Question: How much of a ringing period counts as time at the peak voltage?

My GaN switch blocks Vd = 100 V in the off state, and its drain voltage rings about that level with amplitude A = 20 V at f = 200 MHz. My lifetime model has a damage rate proportional to exp(γV), and I want to convert the ringing waveform into an equivalent time at constant voltage. Should I count the whole period at the peak voltage, half of it, or some fraction that depends on γ? How does the answer scale with amplitude, frequency and dc level, where does one regime give way to the next, and what changes when the ringing decays?

Answer

One period T = 1/f of V(t) = Vd + A cos(2πt/T) does the same damage as a time

    t_eq = T e^(−γA) I₀(γA)

at the constant peak voltage Vp = Vd + A, where I₀ is the modified Bessel function of order zero. For γA ≪ 1 nearly the whole period counts. For γA ≫ 1 the time approaches T/√(2πγA), in the sense that the ratio of the two tends to 1.

1. Premises

(a) A damage variable D accumulates as dD/dt = r, starting from zero, and the device fails at D = 1. There is no recovery, and r does not depend on D.

(b) The rate follows the instantaneous drain voltage.

(c) The rate law is r(V) = r₀ exp(γV), with positive constants r₀ and γ. The temperature is held fixed.

(d) The ringing is sinusoidal with constant amplitude A, measured from Vd to the peak, and 0 < A < Vd.

For the numbers I use an assumed slope γ = 0.5 V⁻¹, so the rate grows by a factor e for every 1/γ = 2 V. All numerical results belong to this model switch. Sections 2 to 7 rest on (a) to (d); sections 8, 9 and 10 replace (d), (b) and (c), one at a time.

2. Dimensional analysis

Define t_eq by equating damages:

    r(Vp) t_eq = ∫ r(V(t)) dt, over one period.

The five quantities r₀, γ, Vd, A and T involve two dimensions, time and voltage. By the Buckingham Π theorem they form three independent groups, which can be taken as r₀T, γVd and γA.

Both sides of the definition contain the factor r₀ exp(γVd), which cancels. The first two groups therefore drop out, leaving

    t_eq = T F(x),   x = γA.

So t_eq is proportional to the period and independent of the dc level, and γ and A enter it through their product. Within (a) to (d) the frequency and the dc level have no crossovers. Doubling the frequency halves the damage per period and doubles the number of periods per second, so the mean damage rate stays the same.

3. The scaling function

Put θ = 2πt/T. The voltage lies below its peak by A(1 − cos θ), and the integrand is even in θ, so

    F(x) = (1/π) ∫ exp[−x(1 − cos θ)] dθ, θ from 0 to π.   (1)

Since I₀(x) is the average of exp(x cos θ) over θ,

    F(x) = e^(−x) I₀(x).   (2)

The integrand of (1) decreases with x at every θ > 0, so F falls monotonically from F(0) = 1.

The mean damage rate can now be written in three ways:

    mean rate = r(Vp) F(x) = r(Vd) I₀(x) = r(V_eq),

    V_eq = Vd + (1/γ) ln I₀(x).   (3)

Here V_eq is the constant voltage that does the same damage in the same total time. If failure takes many periods, the lifetime is the inverse of the mean rate. Sustained ringing then gives a life longer by the factor 1/F than constant stress at Vp, and shorter by the factor I₀ than constant stress at Vd.

4. Small γA

Expand exp(x cos θ) in powers of x. Odd powers of the cosine average to zero, and the average of cos²ᵏθ is (2k)!/[4ᵏ(k!)²]. This gives

    I₀(x) = Σ (x/2)²ᵏ/(k!)² = 1 + x²/4 + x⁴/64 + …,   (4)

with k running from 0. Multiplying by the series for e^(−x), or taking the logarithm, gives

    t_eq = T [1 − x + 3x²/4 + O(x³)],

    V_eq = Vd + (γA²/4) [1 − x²/16 + O(x⁴)].

The term −x in t_eq reflects the choice of reference, since the mean voltage lies A below the peak. Measured against steady operation at Vd, the extra damage starts at second order: the positive and negative half cycles cancel at first order. The shift γA²/4 is γ/2 times the mean square A²/2 of the ringing. Every term of (4) is positive, so ringing of any amplitude adds damage, and Vd < V_eq < Vp.

5. Large γA

Use the distance below the peak in units of 1/γ,

    u = γ(Vp − V) = x(1 − cos θ).

Then du/dθ = x sin θ = √[u(2x − u)], and (1) becomes

    F = [1/(π√(2x))] ∫ e^(−u) u^(−1/2) (1 − u/(2x))^(−1/2) du,

with u from 0 to 2x. The last factor has the expansion

    1 + u/(4x) + 3u²/(32x²) + …

and an integrable singularity at the upper end. By Watson's lemma the asymptotic series follows from integrating term by term to infinity. The integrals of e^(−u) times u^(−1/2), u^(1/2) and u^(3/2) are √π, √π/2 and 3√π/4. Hence

    t_eq = [T/√(2πx)] [1 + 1/(8x) + 9/(128x²) + O(x⁻³)].   (5)

The leading correction is positive, so at large x the simple square-root form underestimates the damage.

The leading term is set by the curvature of the voltage at its maximum, |V″| = A(2π/T)². Near that maximum the rate is a Gaussian in time, r(Vp) exp[−t²/(2σ²)], with

    σ = 1/√(γ|V″|) = T/(2π√x).

Its area is r(Vp) σ√(2π), and σ√(2π) = T/√(2πx). The time spent within 1/γ of a parabolic maximum scales as the inverse square root of the curvature, which accounts for the exponent −1/2.

In the same limit the damage is distributed over u with density e^(−u)/√(πu). The share done within 1/γ of the peak, where u < 1, tends to erf(1) = 0.843.

Taking the logarithm of (5) and using (3) gives

    V_eq = Vp − (1/γ) [½ ln(2πx) − 1/(8x) + O(x⁻²)].   (6)

In V_eq the two ways of making x large differ. Raising γ at fixed A brings V_eq up to the peak. Raising A at fixed γ makes the gap Vp − V_eq grow logarithmically.

6. Sensitivities and crossovers

Let M(x) = d ln I₀/dx = I₁(x)/I₀(x), with I₁ the modified Bessel function of order one. Differentiating under the integral shows that M is the mean of cos θ weighted by the damage rate. Its derivative is the weighted variance of cos θ, which is positive, so M rises monotonically. By (3),

    ∂V_eq/∂Vd = 1,   ∂V_eq/∂A = M.

A small change in amplitude is thus worth M times the same change in dc level.

The local scaling exponent of the equivalent time is

    s = −d ln F/d ln x = x(1 − M),

which is the damage-weighted mean of u. For small x, (4) gives M = x/2 − x³/16 + … and s = x − x²/2 + …. For large x, the integrals of section 5 give

    s ≈ [1/2 + 3/(16x)]/[1 + 1/(8x)] ≈ 1/2 + 1/(8x),

and therefore M ≈ 1 − 1/(2x) − 1/(8x²).

The position of the crossover depends on the quantity being compared:

• The leading forms F = 1 and F = 1/√(2πx) intersect at x = 1/(2π) = 0.159. There (2) gives F = 0.858, below both.

• The ratio G = √(2πx) F of the full result to its large-x form obeys d ln G/d ln x = 1/2 − s. It has a maximum where s = 1/2, at x = 0.790, with G = 1.18.

• The amplitude has half the leverage of the dc level, M = 1/2, at x = 1.16. For the assumed γ this is A = 2.32 V.

• Sustained ringing halves the lifetime, I₀ = 2, at x = 1.81, or A = 3.62 V.

• The excess G − 1 has dropped to 1% at x = 13.1. The first correction in (5), taken alone, puts this point at x = 12.5.

The change from damage governed by the mean voltage to damage governed by the peak therefore takes place at amplitudes of order 1/γ. The relative overshoot A/Vd plays no part in it.

The crossover from counting the whole period to the square-root law shows in a plot of F = t_eq/T from (2) against x = γA, together with its two leading forms. The full result lies below both where they intersect, at x = 0.159, then crosses the square-root form and approaches it from above. Your switch, at x = 10, is well inside the square-root regime.

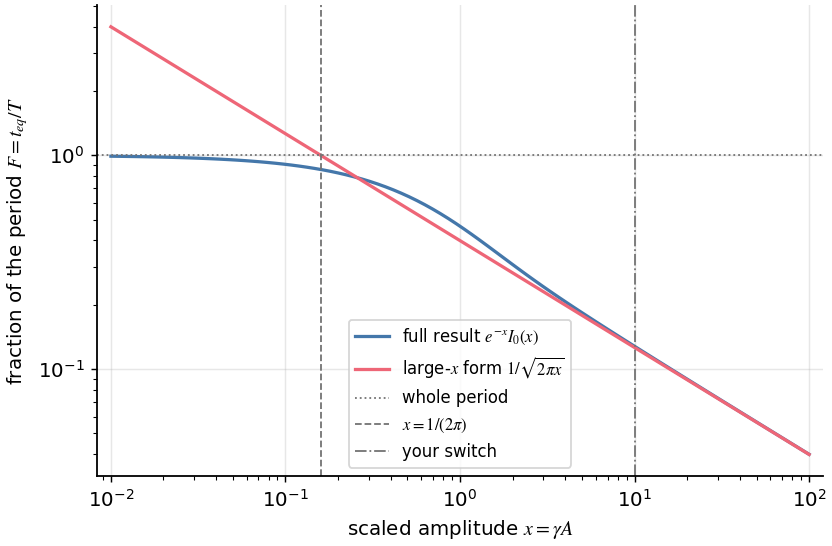

7. Numbers for your switch

You have T = 5 ns, Vp = 120 V and x = 10, well above the point where the lifetime is halved. Equation (2) gives F = 0.1278, so

    t_eq = 0.6392 ns per period.

The square-root form gives 0.6308 ns, which is 1.3% too low. With the 1/(8x) term it gives 0.6387 ns. The Gaussian width is σ = 0.252 ns, and 83.7% of the damage is done within 2 V of the peak.

Counting the whole period at the peak would overstate the damage by a factor of 7.82. Ignoring the ringing would understate it by a factor of I₀ = 2820. The equivalent constant voltage is V_eq = 115.9 V, and a small cut in amplitude is worth M = 0.949 times the same cut in dc level.

At the same frequency and γ, other amplitudes give:

A (V) | x | t_eq (ns) | T/√(2πx) (ns) | V_eq − Vd (V)
0.2 | 0.100 | 4.54 | 6.31 | 0.00500
2 | 1 | 2.33 | 1.99 | 0.472
6 | 3 | 1.22 | 1.15 | 3.17
20 | 10 | 0.639 | 0.631 | 15.9
60 | 30 | 0.366 | 0.364 | 54.8

Down the table t_eq falls while the damage rises, because each row refers to its own, higher, peak voltage.

The choice of reference voltage also controls how an error in γ propagates. The factor F, which converts a lifetime measured at Vp, has logarithmic sensitivity −s = −0.514 to γ. The factor I₀, which converts a lifetime measured at Vd, has sensitivity xM = 9.49. Raising γ by a tenth lowers F by 4.8% but multiplies I₀ by 2.59.

8. Decaying ringing

Replace (d) by a train of cycles n = 0, 1, 2, …, each of the form Vd + Aₙ sin(2πt/T), with Aₙ = A e^(−nδ) and decrement δ > 0. Each cycle begins and ends at Vd, so the voltage is continuous. A phase shift leaves the integral over a full period unchanged, so cycle n does the damage r(Vd) T I₀(x e^(−nδ)).

Subtract the damage that steady Vd would do in the same time, and define an effective number of cycles N by

    Σₙ [I₀(x e^(−nδ)) − 1] = N [I₀(x) − 1].

Insert (4). All terms are positive, so the sums can be exchanged, and the sum over n is geometric:

    N = Σₖ pₖ/(1 − e^(−2kδ)),   (7)

    pₖ = (x/2)²ᵏ/[(k!)² (I₀(x) − 1)],   k = 1, 2, ….

The weights pₖ add up to 1. Write ⟨…⟩ for an average with these weights. There are four limits.

Weak damping at fixed x. The expansion 1/(1 − e^(−z)) = 1/z + 1/2 + z/12 + … gives

    N = ⟨1/k⟩/(2δ) + 1/2 + ⟨k⟩δ/6 + O(δ³).

Strong damping at fixed x. Expanding each denominator in e^(−2δ) gives

    N = 1 + p₁ e^(−2δ) + O(e^(−4δ)).

Small x at fixed δ. To order x², p₂ = x²/16 and p₁ = 1 − x²/16, so

    N = 1/(1 − e^(−2δ)) − x²/(32 sinh 2δ) + O(x⁴).

Large x at fixed y = xδ. By (5), the ratio of cycle n to cycle 0 is

    exp[−x(1 − e^(−nδ)) + nδ/2] ≈ e^(−ny) [1 + (ny + n²y²)/(2x)]

to first order in 1/x. With q = e^(−y), summing over n gives

    N ≈ 1/(1 − q) + [1/(2x)] [yq/(1 − q)² + y²q(1 + q)/(1 − q)³].   (8)

At large x the crossover in damping therefore lies at y ≈ 1, or δ ≈ 1/x. There the peak drops by about 1/γ from one cycle to the next. For y ≫ 1 the first peak dominates and N approaches 1. For y ≪ 1, (8) reduces to N ≈ [1 + 3/(2x)]/y, and the whole ring-down is equivalent, at leading order, to a time

    N t_eq ≈ (T/δ)/(√(2π) x^(3/2))

at the first peak voltage. The exponent of x has changed from −1/2 to −3/2, and the decay time T/δ of the envelope has replaced the period.

With an assumed decrement δ = 0.1, your switch has y = 1 and sits at this crossover. Equation (7) gives N = 1.79. The first term of (8) gives 1.58, and both terms together give 1.73.

Now let each off interval last an assumed t_off = 5000 ns and contain one ring-down. Extending the sum beyond its t_off/T = 1000 cycles adds a tail whose share of the sum is at most exp(−2δ t_off/T), as each geometric series in (7) shows. The damage per off interval is then

    r(Vd) {t_off + T N [I₀(x) − 1]}.

The ringing term is 5.03 times the steady term. The whole interval is equivalent to 1.37 ns at Vp, so one second of constant stress at 120 V does the damage of 7.30 × 10⁸ off intervals.

The two terms are equal when N [I₀(x) − 1] = t_off/T. For large L = ln(t_off/T), the leading terms of (5) and (8) turn this condition into

    x = L + ½ ln(2πx) + ln(1 − e^(−xδ)).

Putting x = L on the right gives the estimate x ≈ 8.1. Solving the full condition with (7) gives x = 8.10, or A = 16.2 V. Above this amplitude the ringing contributes more damage than the steady blocking voltage. The threshold grows logarithmically with the off time.

9. A finite response time

Return to constant amplitude and replace (b): let the rate be r(U), where an internal voltage U follows the drain according to

    τ dU/dt + U = V.

The response time τ supplies a new group, w = 2πfτ. The periodic solution is

    U = Vd + A cos(2πt/T − arctan w)/√(1 + w²).

The integral of section 3 applies with the reduced amplitude. Still referred to constant stress at Vp,

    t_eq = T e^(−x) I₀(x′),   x′ = x/√(1 + w²).   (9)

At low frequency x′ ≈ x − xw²/2, so

    ln[I₀(x′)/I₀(x)] = −xMw²/2 + O(w⁴).

Premise (b) is recovered when both w² and xMw² are small. For large x the damage has dropped by a factor e near w = √(2/(xM)), which is below 1: the exponential law magnifies a small loss of amplitude.

At high frequency, where w exceeds both 1 and x by a large factor, (4) gives

    I₀(x′) = 1 + x²/(4w²) + O(w⁻⁴).

The excess damage then falls as 1/f², and the mean rate tends to r(Vd). For large x there are thus two frequency crossovers, one at w of order 1/√x and one at w of order x.

With an assumed τ = 0.1 ns, your ringing has w = 0.126, and (9) lowers the damage by 7.1%. Equation (9) places the drop by a factor e at w = 0.501, against the estimate 0.459; the corresponding frequency is 797 MHz. The mean rate comes down to twice r(Vd) at w = 5.44, or 8.66 GHz.

10. When the dc level enters

The dc level cancelled in section 2 because ln r is linear in V. Keep (a), (b) and (d), and replace (c) by a power law with the same value and logarithmic slope at the peak:

    r = r(Vp) (V/Vp)ᵐ,   m = γVp.

In terms of u,

    r/r(Vp) = (1 − u/m)ᵐ = e^(−u) [1 − u²/(2m) + O(m⁻²)].

Take x large at fixed A/Vp = x/m. The mean of u² with density e^(−u)/√(πu) is 3/4, so the new term adds −3/(8m) to the bracket in (5):

    t_eq = [T/√(2πx)] [1 + 1/(8x) − 3/(8m) + O(x⁻²)].   (10)

The leading term is the same for both rate laws. Since 1/m = (A/Vp)/x, the relative overshoot first appears in the 1/x correction. That correction changes sign at A = Vp/3, which is A = Vd/2.

Your switch has A/Vp = 0.167 and m = 60. The term 3/(8m) predicts a reduction of t_eq by 0.625% relative to the exponential law. Direct integration of the power law over a period gives a reduction of 0.655%, to t_eq = 0.635 ns at 120 V.